## Antimony in tin saturated with Ni₃Sn₄

Let liquid tin be in equilibrium with a solid compound M$_m$Sn$_n$ at fixed temperature $T$ and pressure $p$, and let a third element $j$ be added to the liquid. For tin saturated with Ni₃Sn₄ and alloyed with antimony, M is Ni, $j$ is Sb, $m=3$ and $n=4$. The quantity sought is the change of the saturation mole fraction $x_M$ with $x_j$.

**Premises and conventions.**

- The compound has fixed composition and takes up no $j$. Its molar Gibbs energy $G_c$, counted per mole of formula units M$_m$Sn$_n$, is therefore constant at given $T$ and $p$.
- The compound remains present, and the solid phases contain no $j$.
- Mole fractions refer to all atoms of the liquid, so $x_M+x_j+x_{Sn}=1$.
- Chemical potentials are $\mu_i=\mu_i^\circ+RT\ln(\gamma_i x_i)$. The $\ln\gamma_i$ are continuously differentiable functions of the independent variables $x_M$ and $x_j$, up to and including pure tin.

Write $e_{ik}=\partial\ln\gamma_i/\partial x_k$ for the derivatives at any composition, with the other solute's mole fraction held fixed. The Wagner interaction coefficient is the value at infinite dilution,

$$\varepsilon_{Mj}=\lim_{x_M,x_j\to0}\left(\frac{\partial\ln\gamma_M}{\partial x_j}\right)_{x_M}.$$

The result is

$$\boxed{\;\frac{d\ln x_M}{dx_j}=\frac nm-\varepsilon_{Mj}\qquad(x_M\to0,\;x_j\to0)\;}$$

and for antimony in tin saturated with Ni₃Sn₄ it reads

$$\frac{d\ln x_{Ni}}{dx_{Sb}}=\frac43-\varepsilon_{NiSb}.$$

The limit $x_M\to0$ has a definite meaning although $x_M$ is fixed by saturation: the liquid's properties are kept, and $G_c$ is taken lower and lower, so that the liquid in equilibrium holds less and less M.

## First derivation: the saturation line and the Gibbs–Duhem equation

This route follows the chemical potentials along the line of saturated liquids.

**Step 1. Equilibrium.** Dissolving one formula unit transfers $m$ atoms of M and $n$ atoms of tin to the liquid. Equilibrium requires

$$m\mu_M+n\mu_{Sn}=G_c .$$

Since $G_c$ is constant, a displacement along the saturation line obeys

$$m\,d\mu_M+n\,d\mu_{Sn}=0. \tag{1}$$

**Step 2. Elimination of tin.** In the liquid, at constant $T$ and $p$, the Gibbs–Duhem equation is

$$x_M\,d\mu_M+x_j\,d\mu_j+x_{Sn}\,d\mu_{Sn}=0. \tag{2}$$

Solving (2) for $d\mu_{Sn}$ and inserting it in (1) gives

$$\left(m-\frac{n x_M}{x_{Sn}}\right)d\mu_M=\frac{n}{x_{Sn}}\,x_j\,d\mu_j. \tag{3}$$

No expression for the activity coefficient of tin is needed.

**Step 3. The two differentials.** For M,

$$\frac{d\mu_M}{RT}=(1+e_{MM}x_M)\,d\ln x_M+e_{Mj}\,dx_j,$$

where $dx_M=x_M\,d\ln x_M$ was used. For the added element,

$$\frac{x_j\,d\mu_j}{RT}=dx_j+x_j\left(e_{jM}\,dx_M+e_{jj}\,dx_j\right).$$

**Step 4. The first addition.** Let $s=d\ln x_M/dx_j$. After division by $dx_j$, equation (3) is linear in $s$. For small $x_M$ the coefficient of $s$ tends to $m$, so $s$ stays finite as $x_j\to0$. The bracket multiplied by $x_j$ then drops out, and $x_{Sn}=1-x_M$. There remains

$$\left(m-\frac{n x_M}{1-x_M}\right)\left[(1+e_{MM}x_M)s+e_{Mj}\right]=\frac{n}{1-x_M}.$$

Solving for $s$,

$$s=\frac{1}{1+e_{MM}x_M}\left[\frac{n}{m(1-x_M)-n x_M}-e_{Mj}\right]. \tag{4}$$

Here $e_{MM}$ and $e_{Mj}$ are taken at the saturated binary composition, $x_j=0$. Equation (4) is thus the initial slope at finite solubility.

**Step 5. Small solubility.** As $x_M\to0$, the prefactor tends to 1, the fraction in the bracket tends to $n/m$, and $e_{Mj}$ tends to $\varepsilon_{Mj}$. Hence

$$s\to\frac nm-\varepsilon_{Mj}.$$

The two terms have separate origins. In the limit, (2) gives $d\mu_{Sn}=-RT\,dx_j$: the added element dilutes tin and lowers its chemical potential. By (1), $\mu_M$ must then rise by $(n/m)RT\,dx_j$. The interaction supplies $\varepsilon_{Mj}RT\,dx_j$ of this rise, and the change of $\ln x_M$ supplies the remainder.

## Second derivation: a Maxwell relation for dissolved compound

This route asks the reverse question: how does dissolved compound change the chemical potential of the added element? A Maxwell relation turns the answer into the change of solubility.

**Step 1. Compound as a component.** Let the liquid contain $N_M$, $N_{Sn}$ and $N_j$ moles, with total $N$. Describe the same liquid by

$$N_C=\frac{N_M}{m},\qquad N_S=N_{Sn}-\frac nm N_M .$$

$N_C$ is the amount of dissolved compound, and $N_S$ is the tin left after the compound's share has been subtracted. Substituting $N_M=mN_C$ and $N_{Sn}=N_S+nN_C$ in the differential of the liquid's Gibbs energy gives, at constant $T$ and $p$,

$$dG=\mu_C\,dN_C+\mu_{Sn}\,dN_S+\mu_j\,dN_j,\qquad \mu_C=m\mu_M+n\mu_{Sn}.$$

Dissolution or precipitation of compound changes $N_C$ and leaves $N_S$ unchanged. Adding $j$ to a closed specimen that contains excess compound is therefore a process at constant $N_S$ and constant $\mu_C=G_c$.

**Step 2. The Maxwell relation.** The potential $\Omega=G-\mu_CN_C$ has the differential

$$d\Omega=-N_C\,d\mu_C+\mu_{Sn}\,dN_S+\mu_j\,dN_j .$$

Equality of its mixed second derivatives gives

$$\left(\frac{\partial N_C}{\partial N_j}\right)_{\mu_C,N_S}=-\left(\frac{\partial\mu_j}{\partial\mu_C}\right)_{N_S,N_j}
=-\frac{(\partial\mu_j/\partial N_C)_{N_S,N_j}}{(\partial\mu_C/\partial N_C)_{N_S,N_j}}. \tag{5}$$

**Step 3. The numerator.** One mole of dissolved compound adds $m$ moles of M and $n$ moles of tin, so

$$\left(\frac{\partial\mu_j}{\partial N_C}\right)_{N_S,N_j}=m\frac{\partial\mu_j}{\partial N_M}+n\frac{\partial\mu_j}{\partial N_{Sn}},$$

where each derivative on the right is taken with the other two of $N_M$, $N_{Sn}$ and $N_j$ fixed. The first follows from the symmetry of the second derivatives of $G$:

$$\frac{N}{RT}\frac{\partial\mu_j}{\partial N_M}=\frac{N}{RT}\frac{\partial\mu_M}{\partial N_j}
=-1+e_{Mj}(1-x_j)-e_{MM}x_M\;\to\;\varepsilon_{Mj}-1 .$$

The term $-1$ comes from $\ln x_M=\ln(N_M/N)$. For the second,

$$\frac{N}{RT}\frac{\partial\mu_j}{\partial N_{Sn}}=-1-e_{jM}x_M-e_{jj}x_j\;\to\;-1 .$$

Together,

$$\frac{N}{RT}\left(\frac{\partial\mu_j}{\partial N_C}\right)_{N_S,N_j}\to m(\varepsilon_{Mj}-1)-n. \tag{6}$$

**Step 4. The denominator.** In $\mu_C$ the term $mRT\ln N_M$ has the derivative $mRT/N_C$ with respect to $N_C$. The derivatives of all other terms, multiplied by $N$, stay bounded near pure tin. Multiplied by $N_C$ instead, they vanish with $N_C/N$. Therefore

$$N_C\left(\frac{\partial\mu_C}{\partial N_C}\right)_{N_S,N_j}\to mRT. \tag{7}$$

**Step 5. The dissolved amount.** Inserting (6) and (7) in (5),

$$N\left(\frac{\partial\ln N_C}{\partial N_j}\right)_{\mu_C,N_S}\to 1+\frac nm-\varepsilon_{Mj}. \tag{8}$$

**Step 6. Back to mole fractions.** The total is $N=N_S+(m+n)N_C+N_j$, and $x_M=mN_C/N$. Hence, at constant $\mu_C$ and $N_S$,

$$N\frac{\partial\ln x_M}{\partial N_j}=N\frac{\partial\ln N_C}{\partial N_j}-1-(m+n)\frac{\partial N_C}{\partial N_j}.$$

By (8), $\partial N_C/\partial N_j$ is proportional to $N_C/N$ and vanishes in the limit. Likewise $N\,\partial x_j/\partial N_j\to1$. The quotient of the two derivatives is

$$\frac{d\ln x_M}{dx_j}\to\left(1+\frac nm-\varepsilon_{Mj}\right)-1=\frac nm-\varepsilon_{Mj}.$$

At given $T$ and $p$, the conditions $\mu_C=G_c$ and a given $x_j$ fix the composition on the saturation line near pure tin. The slope found for the closed specimen is thus the slope of that line.

## Mole fraction and dissolved amount

Equation (8) contains one unit more than the boxed result, because adding $j$ also enlarges the liquid. For Ni₃Sn₄ with antimony, the first addition to a closed specimen with excess compound has these consequences in the dilute limit:

| Interaction | Mole fraction of Ni | Amount of dissolved Ni |
|---|---|---|
| $\varepsilon_{NiSb}<4/3$ | rises | rises |
| $4/3<\varepsilon_{NiSb}<7/3$ | falls | rises |
| $\varepsilon_{NiSb}>7/3$ | falls | falls |

In the middle range compound dissolves although the mole fraction of nickel decreases. With $\varepsilon_{NiSb}=0$ the mole fraction rises with slope $4/3$, through the dilution of tin alone.

## A model liquid

A liquid with a quadratic excess Gibbs energy allows the slope to be compared with a direct solution of the equilibrium condition. Let

$$\frac{G^{ex}}{NRT}=Q=w_{MS}x_Mx_{Sn}+w_{jS}x_jx_{Sn}+w_{Mj}x_Mx_j .$$

Differentiating $G^{ex}$ with respect to mole numbers gives

$$\ln\gamma_M=w_{MS}x_{Sn}+w_{Mj}x_j-Q,\qquad \ln\gamma_{Sn}=w_{MS}x_M+w_{jS}x_j-Q .$$

With $x_{Sn}=1-x_M-x_j$, the derivative of $\ln\gamma_M$ at infinite dilution is

$$\varepsilon_{Mj}=w_{Mj}-w_{MS}-w_{jS}.$$

Take the assumed parameters $w_{MS}$ = −3, $w_{jS}$ = −1 and $w_{Mj}$ = −6, and an assumed saturation mole fraction $x_M^0$ = 0.002 without the third element. With $m=3$ and $n=4$, these numbers describe a model liquid, not measured Ni–Sb–Sn alloys. They give $\varepsilon_{Mj}$ = −2.0 and a limiting slope of 3.33. Equation (4), evaluated at $x_M^0$, gives an initial slope of 3.30.

The equilibrium condition for the model is

$$3\ln(\gamma_Mx_M)+4\ln(\gamma_{Sn}x_{Sn})=\text{constant},$$

with the constant fixed by $x_M=x_M^0$ at $x_j=0$. The table sets its numerical solution beside the limiting law integrated with constant slope, $x_M/x_M^0=\exp[(n/m-\varepsilon_{Mj})x_j]$.

| $x_j$ | $x_M/x_M^0$, limiting law | $x_M/x_M^0$, equilibrium condition |
|---|---|---|
| 0.005 | 1.0168 | 1.0167 |
| 0.01 | 1.0339 | 1.0338 |
| 0.02 | 1.0689 | 1.0694 |

The third element raises the solubility in this model, as the sign of $n/m-\varepsilon_{Mj}$ requires.

The relative saturation mole fraction $x_M/x_M^0$ is plotted against $x_j$ for the model's $\varepsilon_{Mj}$ = −2.0 and, with $w_{Mj}$ changed to −1, for $\varepsilon_{Mj}$ = 3.0; $w_{MS}$ = −3, $w_{jS}$ = −1 and $x_M^0$ = 0.002 are held fixed. It rises in the first case and falls in the second. In both, the limiting law nearly coincides with the equilibrium condition at small $x_j$ and lies below it at larger $x_j$.

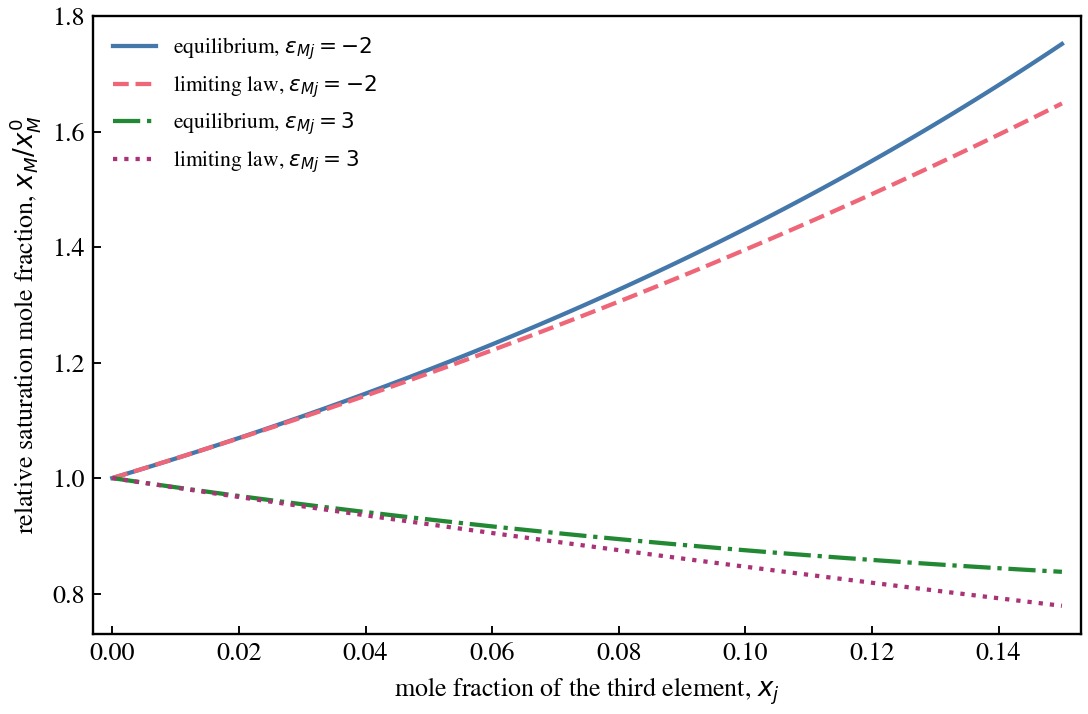

## What each route assumes

Both routes use the premises stated at the start: constant $T$ and $p$, a compound of fixed composition without $j$, continued equilibrium with that compound, and activity coefficients that are smooth near pure tin. Both take the limit of small $x_M$ and $x_j$.

**The first derivation** assumes in addition the Gibbs–Duhem equation for the liquid. It uses the activity coefficients of M and $j$, while the chemical potential of tin is eliminated. It needs no statement about the size of the specimen. Before its last step it yields (4), which requires small $x_j$ but allows finite $x_M$, provided that $m(1-x_M)-nx_M$ and $1+e_{MM}x_M$ are positive.

**The second derivation** assumes a Gibbs energy of the liquid whose mixed second derivatives with respect to the mole numbers are equal. It uses a closed specimen with excess compound, in which $N_S$ is conserved, and bounded derivatives of all three $\ln\gamma_i$. It does not use the Gibbs–Duhem equation as a separate step. Besides the slope of the mole fraction it yields (8), the change of the dissolved amount.

The term $n/m$ enters the two routes differently. In the first, the added element dilutes tin and lowers its chemical potential. In the second, the tin released by the compound dilutes the added element and lowers the chemical potential of that element. The Maxwell relation makes the two effects equal.